# Lifetime of a hot electron in a dense electron gas

An electron of energy $E$ is added to a uniform three-dimensional electron gas. Let $\xi=E-\varepsilon_F$ at zero temperature, and measure $\xi$ from the chemical potential at $T>0$. At high density and small $\xi>0$, the lifetime at $T=0$ obeys

$$\frac1\tau=\frac{\sqrt3\,\pi^2}{128}\,\omega_p\left(\frac{\xi}{\varepsilon_F}\right)^2 .$$

At $T>0$, the rate $\Gamma=2|\mathrm{Im}\,\Sigma|/\hbar$ follows from the same expression with $\xi^2\to\xi^2+(\pi k_BT)^2$. You will derive both statements twice: first from the energy the gas absorbs, then from collisions of pairs on the Fermi sphere.

## Conventions

SI units are used, with $e>0$. The gas has a parabolic band with the free-electron mass $m$ and a uniform neutralising background. The quasiparticle weight is set to 1. Write

$$v_F=\frac{\hbar k_F}{m},\qquad \varepsilon_F=\frac{\hbar^2k_F^2}{2m},\qquad N_0=\frac{mk_F}{\pi^2\hbar^2},\qquad v_q=\frac{e^2}{\varepsilon_0q^2},\qquad \kappa^2=\frac{e^2N_0}{\varepsilon_0}.$$

$N_0$ is the density of states at the Fermi energy per volume, both spins included. With $n=k_F^3/(3\pi^2)$ and $\omega_p^2=ne^2/(\varepsilon_0m)$, these definitions give $\kappa v_F=\sqrt3\,\omega_p$.

The rate $\Gamma$ is the sum of the rate out of a state (when it is full) and the rate into it (when it is empty). A small deviation $\delta f$ of that state's occupation, with all others held in equilibrium, obeys $d\,\delta f/dt=-\Gamma\,\delta f$. At $T=0$ and $\xi>0$ the rate in vanishes, so $\Gamma=1/\tau$.

Two small quantities organise the work. First, $\xi$ and $k_BT$ are small compared with $\hbar v_F\kappa$ and with $\varepsilon_F$. Then the density is raised, so that $\kappa/k_F\to0$.

## Route 1: the energy absorbed by the gas

### Step 1. Write the rate

The electron gives the gas momentum $\hbar\mathbf q$ and energy $\epsilon=\hbar\omega$. The fluctuation–dissipation theorem for a gas in thermal equilibrium fixes the spectrum of its potential fluctuations through the loss function $L(q,\omega)=\mathrm{Im}[-1/\varepsilon(q,\omega)]$. With the golden rule, the rate out is

$$\Gamma_{\rm out}=\frac2\hbar\int\!\frac{d^3q}{(2\pi)^3}\,v_qL\,[1+n_B(\epsilon)]\,[1-f(\xi-\epsilon)].$$

Here $n_B(\epsilon)=1/(e^{\epsilon/k_BT}-1)$ and $f(\epsilon)=1/(e^{\epsilon/k_BT}+1)$. Negative $\epsilon$ describes energy taken from the gas.

**Predict:** what thermal factor appears when the reverse process is added?

The reverse process needs a full state at $\xi-\epsilon$ and takes $\epsilon$ from the gas, so its factor is $n_Bf$. The sum is

$$(1+n_B)(1-f)+n_Bf=1+n_B(\epsilon)-f(\xi-\epsilon).$$

### Step 2. Find the loss function at low frequency

For $q\ll k_F$, apply a potential energy $U e^{i(\mathbf q\cdot\mathbf r-\omega t)}$ in the collisionless Boltzmann equation. The change of occupation is

$$\delta f=\frac{\mathbf q\cdot\mathbf v\,U\,\partial f/\partial\epsilon}{\mathbf q\cdot\mathbf v-\omega-i0}.$$

Sum over the Fermi surface, with $u$ the cosine between $\mathbf q$ and $\mathbf v$ and $s=\omega/(qv_F)$. Since $\varepsilon=1-v_q\,\delta n/U$,

$$\varepsilon(q,\omega)=1+\frac{\kappa^2}{q^2}\int_{-1}^{1}\frac{du}{2}\,\frac{u}{u-s-i0}.$$

**Predict:** which electrons produce the imaginary part?

Those with $u=s$, which keep pace with the wave. For $|s|\ll1$ the real part tends to $1+\kappa^2/q^2$, and the imaginary part is $(\kappa^2/q^2)(\pi s/2)$. To first order in $s$,

$$L=\frac{\pi}{2}\,\frac{\omega}{qv_F}\,\frac{\kappa^2q^2}{(q^2+\kappa^2)^2}.$$

### Step 3. Trade the angle for energy

Let $u'$ be the cosine between $\mathbf k$ and $\mathbf q$. Energy conservation reads

$$\epsilon=\frac{\hbar^2}{m}\left(kqu'-\frac{q^2}{2}\right).$$

At fixed $q$ and $k\simeq k_F$, this gives $du'=d\epsilon/(\hbar v_Fq)$. Hence $d^3q=2\pi q\,dq\,d\epsilon/(\hbar v_F)$.

**Predict:** after all powers of $q$ are collected, does the integral diverge at small $q$?

It does not. The measure gives $q$, the Coulomb factor $q^{-2}$, and the loss function $q$ times $(q^2+\kappa^2)^{-2}$. These combine to

$$\Gamma=\frac{e^2\kappa^2}{4\pi\varepsilon_0\hbar(\hbar v_F)^2}\int_0^\infty\!\frac{dq}{(q^2+\kappa^2)^2}\;J(\xi,T),$$

$$J=\int_{-\infty}^{\infty}\epsilon\,[1+n_B(\epsilon)-f(\xi-\epsilon)]\,d\epsilon .$$

The infinite limits follow from the two small quantities. The thermal factor confines $\epsilon$ to the scale of $\xi$ and $k_BT$, while the $q$ integral draws its weight from $q\sim\kappa$, where $\epsilon$ may reach $\hbar v_F\kappa$.

### Step 4. Do the two integrals

The momentum integral equals $\pi/(4\kappa^3)$.

For $J$, use $1-f(\xi-\epsilon)=f(\epsilon-\xi)$ and differentiate with respect to $\xi$. The derivative of the Fermi function is a symmetric peak of unit area at $\epsilon=\xi$, so $dJ/d\xi=\xi$.

**Predict:** what is still missing?

The constant of integration. At $\xi=0$ the two distributions add to $1/\sinh(\epsilon/k_BT)$, so

$$J(0,T)=(k_BT)^2\int_{-\infty}^{\infty}\frac{x\,dx}{\sinh x}=\frac{(\pi k_BT)^2}{2},\qquad J=\frac{\xi^2+(\pi k_BT)^2}{2}.$$

### Step 5. Collect the factors

Insert $e^2/\varepsilon_0=\kappa^2\pi^2\hbar^2/(mk_F)$:

$$\Gamma=\frac{\pi^2\kappa}{16\,m^2v_F^3}\,J=\frac{\pi^2\kappa v_F}{64\,\varepsilon_F^2}\,J .$$

The last form uses $m^2v_F^4=4\varepsilon_F^2$. With $\kappa v_F=\sqrt3\,\omega_p$,

$$\boxed{\;\Gamma=\frac{\sqrt3\,\pi^2}{128}\,\omega_p\,\frac{\xi^2+(\pi k_BT)^2}{\varepsilon_F^2}\;}$$

At $T=0$ this is the stated $1/\tau$.

## Route 2: pair collisions on the Fermi sphere

Now set the dielectric loss function aside. Electron 1 meets electron 2, and they leave in states 3 and 4.

### Step 1. Choose the interaction

A static potential energy $U$ shifts the local density by $-N_0U$. A screened unit charge therefore satisfies $U=v_q(1-N_0U)$, and the Thomas–Fermi interaction is

$$W(q)=\frac{1}{N_0}\,\frac{\kappa^2}{q^2+\kappa^2}.$$

Let $q=|\mathbf k_1-\mathbf k_3|$ and $q'=|\mathbf k_1-\mathbf k_4|$. Opposite spins contribute $W(q)^2$. Parallel spins contribute $\tfrac12[W(q)-W(q')]^2$, where the half prevents double counting of the final pair.

**Predict:** what remains after summing over the partner's spin?

Exchanging 3 and 4 swaps $q$ and $q'$, so the two squares integrate to the same value. The sum is equivalent to $2W(q)^2-W(q)W(q')$.

### Step 2. Separate energies from angles

Let $\theta$ be the angle between $\mathbf k_1$ and $\mathbf k_2$. Near the Fermi surface the total wave vector has length $P=2k_F\cos(\theta/2)$. Let $\varphi$ be the angle by which the final pair is rotated about $\mathbf P$. At fixed $\mathbf P$ and $k_3$, the law of cosines turns the polar angle of $\mathbf k_3$ into $k_4$, so

$$d^3k_3=\frac{k_3k_4}{P}\,dk_3\,dk_4\,d\varphi .$$

With $d^3k_2=2\pi k_F^2\sin\theta\,d\theta\,d\xi_2/(\hbar v_F)$, the golden rule factorises:

$$\Gamma=\frac{2\pi}{\hbar}\,\frac{2}{(2\pi)^6}\,\frac{2\pi k_F^2}{\hbar v_F}\,\frac{k_F}{2(\hbar v_F)^2}\,\frac{1}{N_0^2}\;K\left(A-\tfrac12X\right).$$

$K$ holds the energies, $A$ the direct collisions and $X$ the exchange term. Since $N_0=k_F^2/(\pi^2\hbar v_F)$ and $\hbar v_Fk_F=2\varepsilon_F$, the prefactor reduces to

$$\Gamma=\frac{K}{32\,\hbar\,\varepsilon_F}\left(A-\tfrac12X\right).$$

### Step 3. Do the energy integral by convolution

Forward and reverse collisions together give

$$K=\int d\xi_2d\xi_3d\xi_4\,\delta(\xi+\xi_2-\xi_3-\xi_4)\,[f_2(1-f_3)(1-f_4)+(1-f_2)f_3f_4].$$

**Predict:** at $T=0$, what area is available to the final energies?

For fixed $\xi_2$ between $-\xi$ and 0, the energy $\xi_3$ has a range $\xi+\xi_2$. Integration over $\xi_2$ gives $K=\xi^2/2$.

For $T>0$, set $x=\xi/k_BT$, $x_2=-\xi_2/k_BT$, $x_3=\xi_3/k_BT$ and $x_4=\xi_4/k_BT$. The constraint becomes $x_2+x_3+x_4=x$, and the bracket becomes

$$\frac{2\cosh(x/2)}{[2\cosh(x_2/2)]\,[2\cosh(x_3/2)]\,[2\cosh(x_4/2)]}.$$

So $K=(k_BT)^2\,2\cosh(x/2)\,h(x)$, where $h$ is the threefold convolution of $1/[2\cosh(x/2)]$. The Fourier transform of that function is $\pi/\cosh(\pi k)$. Cube it and transform back, with $t=\pi k$:

$$h(x)=\frac{\pi}{2}\int_{-\infty}^{\infty}\frac{e^{-ixt/\pi}}{\cosh^3t}\,dt .$$

**Predict:** how can the cube be lowered to a first power?

Use $(\operatorname{sech}t)''=\operatorname{sech}t-2\operatorname{sech}^3t$. Under the transform with frequency $a$, two derivatives become $-a^2$, so

$$\int_{-\infty}^{\infty}\frac{e^{-iat}}{\cosh^3t}\,dt=\frac{1+a^2}{2}\,\frac{\pi}{\cosh(\pi a/2)} .$$

With $a=x/\pi$ this gives $h=(\pi^2+x^2)/[4\cosh(x/2)]$, and therefore

$$K=\frac{\xi^2+(\pi k_BT)^2}{2}.$$

### Step 4. Do the angular integral

The components of $\mathbf k_1$ and $\mathbf k_3$ perpendicular to $\mathbf P$ have length $k_F\sin(\theta/2)$ and differ in direction by $\varphi$. Hence

$$q=2k_F\sin\frac\theta2\left|\sin\frac\varphi2\right|,\qquad q'=2k_F\sin\frac\theta2\left|\cos\frac\varphi2\right|.$$

Put $b=\kappa/(2k_F)$ and $S=\sin(\theta/2)$. Since $\sin\theta/\cos(\theta/2)=2S$,

$$A=\int_0^\pi2S\,d\theta\int_0^{2\pi}\frac{b^4\,d\varphi}{[b^2+S^2\sin^2(\varphi/2)]^2}.$$

The standard integral of $1/[b^2+S^2\sin^2(\varphi/2)]$ over $\varphi$ is $2\pi/(b\sqrt{b^2+S^2})$. Differentiate it with respect to $b^2$ and change the sign:

$$A=\pi b\int_0^\pi2S\,\frac{2b^2+S^2}{(b^2+S^2)^{3/2}}\,d\theta
=4\pi b\left[\arctan\frac1b+\frac{b}{1+b^2}\right].$$

The second form follows with $c=\cos(\theta/2)$ as variable.

**Predict:** does exchange survive at high density?

Separate the product of the two denominators into partial fractions and use the same $\varphi$ integral. The substitution $c=\cos(\theta/2)$ then gives

$$X=\frac{16\pi b^2}{\sqrt{1+2b^2}}\arctan\frac{1}{\sqrt{1+2b^2}} .$$

As $b\to0$, $A\to2\pi^2b$ while $X\to4\pi^2b^2$. Exchange therefore drops out of the leading term.

### Step 5. Collect the factors

With $A-\tfrac12X\to2\pi^2b=\pi^2\kappa/k_F$,

$$\Gamma=\frac{\pi^2\kappa}{32\,\hbar k_F\,\varepsilon_F}\,K=\frac{\pi^2\kappa v_F}{64\,\varepsilon_F^2}\,K .$$

Here $1/(\hbar k_F)=v_F/(2\varepsilon_F)$ was used. Since $K=J$, this is the boxed result again.

## From the formula to femtoseconds

Define $r_s$ by $n=3/(4\pi r_s^3a_0^3)$, and let $E_h$ be the Hartree energy. Then

$$\varepsilon_F=\frac{E_h}{2r_s^2}\left(\frac{9\pi}{4}\right)^{2/3},\qquad \hbar\omega_p=\sqrt3\,E_h\,r_s^{-3/2}.$$

**Predict:** which power of $r_s$ will the lifetime carry?

It contains $\varepsilon_F^2/\omega_p$, so the power is $-4+3/2=-5/2$:

$$\tau=\frac{32}{3\pi^2}\left(\frac{9\pi}{4}\right)^{4/3}\frac{\hbar E_h}{r_s^{5/2}\,\xi^2}.$$

The coefficient of $r_s^{-5/2}\xi^{-2}$ is 263 fs eV$^2$.

Take a model metal line, treated as a uniform electron gas with an assumed $r_s$ of 2, and an electron 0.3 eV above the Fermi energy. The model has $\varepsilon_F$ = 12.5 eV and $\hbar\omega_p$ = 16.7 eV. The ratio $\xi/(\hbar v_F\kappa)$ is 0.010. The high-density formula gives $\tau$ = 516 fs at $T=0$.

**Predict:** does warming the line to 300 K lengthen or shorten $1/\Gamma$?

It shortens it. The rate grows by the factor $1+(\pi k_BT/\xi)^2$ = 1.07, and $1/\Gamma$ becomes 481 fs.

Route 2 also shows what the limit $b\to0$ leaves out within the Thomas–Fermi model. The rate at finite $b$ is the leading rate times

$$C(b)=\frac{A-X/2}{2\pi^2b}=1-b+O(b^2).$$

For this line $b$ = 0.576 and $C$ = 0.568. Keeping $C$ changes the zero-temperature lifetime from 516 fs to 909 fs. The first value is the leading high-density term evaluated at the assumed density; the second is the value of the static Thomas–Fermi model with exchange.

Step 4 of Route 2 supplies the angular integrals $A$ and $X$, from which the rate relative to its leading high-density value is plotted against $b$, with and without exchange; this ratio does not depend on $\xi$ or $T$. At the $b$ of the model line the direct collisions alone still give 0.943 of the leading rate, so most of the reduction to $C$ = 0.568 comes from exchange. The straight line $1-b$ follows $C$ at small $b$ and falls below it as $b$ grows.

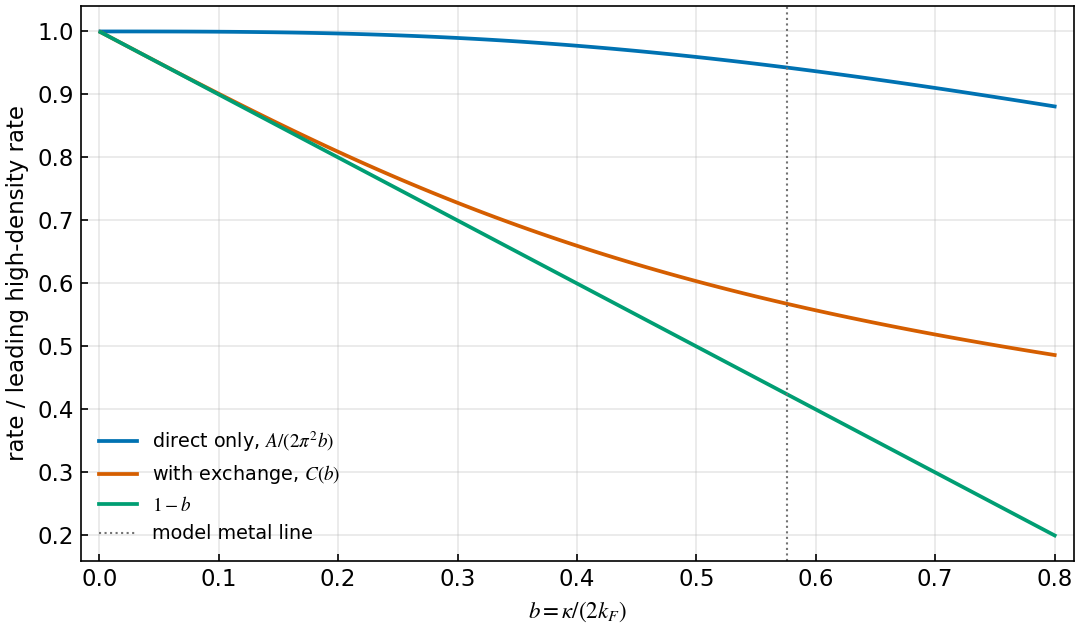

## What each route assumes

**Both routes** assume the uniform gas, parabolic band and unit quasiparticle weight stated at the start. Both take $\xi,k_BT\ll\hbar v_F\kappa$ and $\xi,k_BT\ll\varepsilon_F$, followed by $\kappa/k_F\to0$.

**Route 1** assumes:

- The added electron couples to the gas through its density response, without exchange between them.
- The gas is in thermal equilibrium, as the fluctuation–dissipation theorem requires.
- The response is that of collisionless electrons in their mean field, with $q\ll k_F$.
- The loss function is kept to first order in $\omega/(qv_F)$.

**Route 2** assumes:

- The electrons collide in pairs, with golden-rule rates and equilibrium occupations for the other three states.
- Their interaction is the static Thomas–Fermi interaction, for both the direct and the exchange amplitude.
- All four electrons lie close enough to the Fermi surface for the angular factors to be evaluated on it.

Route 1 obtains screening and absorption from one dynamic response function. Route 2 takes screening from a static density shift and absorption from counting collisions. In the common limit, both give the same coefficient and the same thermal factor.